Surface-state density that unpins sulfide-treated n-GaSb

LECTURER: First the model. V is the upward band bending at the surface in volts, q > 0 the elementary charge, N the density of fully ionised donors and ε the absolute permittivity. Surface states have a uniform density Ds, counted per area and per volt. They are acceptor-like: neutral when empty, charge −q when filled. All states below the Fermi level are filled and all above it are empty.

At flat bands the lower edge of the states lies qV₀ below the Fermi level, and the states extend upward at least to that level. Bending lifts the edge by qV, so at V = V₀ it meets the Fermi level. That is the fully pinned bending.

The sulfide treatment lowers Ds. It leaves V₀ and N unchanged and adds no fixed charge. There is no electric field outside the surface, and free carriers in the depletion layer are left out.

STUDENT: And the numbers?

LECTURER: For GaSb, ε = 15.7 ε₀ at 300 K (compiled value, Rakita 2019). The rest is assumed for the model: N = 10¹⁷ cm⁻³, V₀ = 0.5 V, and an untreated density D₁ = 10¹⁴ cm⁻² V⁻¹. Which density brings the bending down to Vt = 0.1 V?

WRONG ATTEMPT: the conclusion below is false.

STUDENT:
(W1) The untreated surface has the bending V₁ = 0.491 V.
(W2) Bending comes from surface states, so it falls in proportion to their density: V/V₁ = Ds/D₁.
(W3) The required density is therefore Ds = D₁Vt/V₁ = 2.04 × 10¹³ cm⁻² V⁻¹.

END OF WRONG ATTEMPT

LECTURER: W1 is right; the mended derivation will reproduce it. Now test W3 by counting charges. At bending Vt, the filled states occupy a window of V₀ − Vt. How many are there?

STUDENT: Density times window: 8.15 × 10¹² cm⁻².

LECTURER: And the ionised donors in the depletion layer?

STUDENT: For a layer of width W, the field falls linearly from qNW/ε at the surface to zero. Its integral is V = qNW²/(2ε). Hence the donor count per area is NW = √(2εNV/q), which is 4.17 × 10¹¹ cm⁻² at Vt.

LECTURER: There is the symptom. With no field outside the surface and none in the neutral bulk, Gauss's law requires the two counts to be equal. Yours differ by a factor of 19.6.

STUDENT: But fewer states hold less charge, and less charge bends the bands less. Why is W2 the faulty line?

LECTURER: The direction is right, but the proportion is not. W2 would follow if the filled window stayed fixed and the depletion charge were proportional to V. Neither holds. The window is V₀ − V, and the depletion charge grows as √V.

STUDENT: Then the square root should help me. With a fixed window, √V would be proportional to Ds, so V would fall as Ds². That is faster than my proportion.

LECTURER: With a fixed window, yes. But the window opens as the bending falls. On the untreated surface it is 0.00923 V; at the target it is 0.400 V. Each unit of state density therefore holds 43.3 times as many electrons at the target. Let both effects act together.

MENDED DERIVATION

LECTURER: Define a = √(2εN/q). Equal counts of filled states and ionised donors give

(1) Ds(V₀ − V) = a√V.

STUDENT: With u = √V this is a quadratic:

(2) Ds u² + a u − Ds V₀ = 0.

LECTURER: The product of its roots is −V₀, so one root is negative and one positive. Since u = √V cannot be negative, take the positive root and square it:

(3) V = [(−a + √(a² + 4Ds²V₀))/(2Ds)]².

For the untreated density D₁, this gives 0.491 V, which is W1.

STUDENT: I wanted the density, not the bending.

LECTURER: Then solve (1) for Ds at the chosen bending:

(4) Ds = a√Vt/(V₀ − Vt).

Here a = 1.32 × 10¹² cm⁻² V⁻¹ᐟ², so the required density is 1.04 × 10¹² cm⁻² V⁻¹.

STUDENT: Can I see both effects in that number?

LECTURER: Divide (4) by equation (1) written for the untreated surface:

(5) Ds/D₁ = √(Vt/V₁) × (V₀ − V₁)/(V₀ − Vt).

The first factor, from the depletion charge, is 0.451. The second, from the opening window, is 0.0231. Their product is 0.0104, whereas W2 uses Vt/V₁ = 0.204.

STUDENT: Is there a threshold density below which the surface suddenly unpins?

LECTURER: No. Equation (3) is smooth for Ds > 0, but it has a natural scale:

(6) Dc = a/√V₀ = 1.86 × 10¹² cm⁻² V⁻¹.

At Ds = Dc, equation (3) gives V = V₀(3 − √5)/2, or 0.191 V here. For Ds much larger than Dc, V approaches V₀. For Ds much smaller than Dc, V approaches (DsV₀/a)².

STUDENT: So one limit is flat and the other quadratic. Surely my proportion works somewhere between them?

LECTURER: As a local slope, it does at one point. Take the logarithm of (1) and differentiate:

d ln Ds/d ln V = 1/2 + V/(V₀ − V) = (V₀ + V)/[2(V₀ − V)].

Inverting gives

(7) d ln V/d ln Ds = 2(V₀ − V)/(V₀ + V).

This equals 1 at V = V₀/3. At larger bending the slope is below 1, so a small percentage cut in density gives a smaller percentage fall in bending. At smaller bending the slope exceeds 1. Our path starts above V₀/3 and ends below it, so one constant slope cannot describe it.

SIZE OF THE ERROR

STUDENT: What would happen if I stopped the treatment at my density from W3?

LECTURER: Put that density into (3). The bending is 0.456 V, not the intended 0.1 V. Your answer allows 19.6 times too many states.

STUDENT: That is the same factor as the charge mismatch.

LECTURER: It must be. Both tests use the same bending Vt, so the window and the donor count are the same, and the filled-state count scales with Ds alone. Your proportion asks for a density cut by a factor of 4.91; charge balance asks for a cut by a factor of 96.0.

The charge-balance curve reaches the target bending at a far lower density than the curve of the false proportion W2. Both show V against Ds, with ε = 15.7 ε₀, N = 10¹⁷ cm⁻³ and V₀ = 0.5 V held fixed. At your density from W3, where W2 meets the target, the charge-balance curve is still far above it.

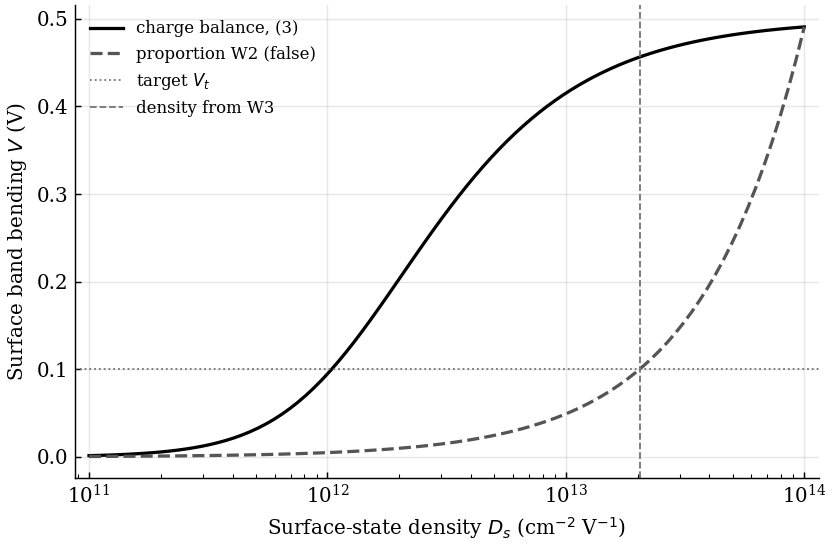

STUDENT: So the corrected answer is Ds = 1.04 × 10¹² cm⁻² V⁻¹, for the assumed doping, pinning and uniform states.

LECTURER: Yes. At that density the filled states and the ionised donors both number 4.17 × 10¹¹ cm⁻², and the charge balance closes.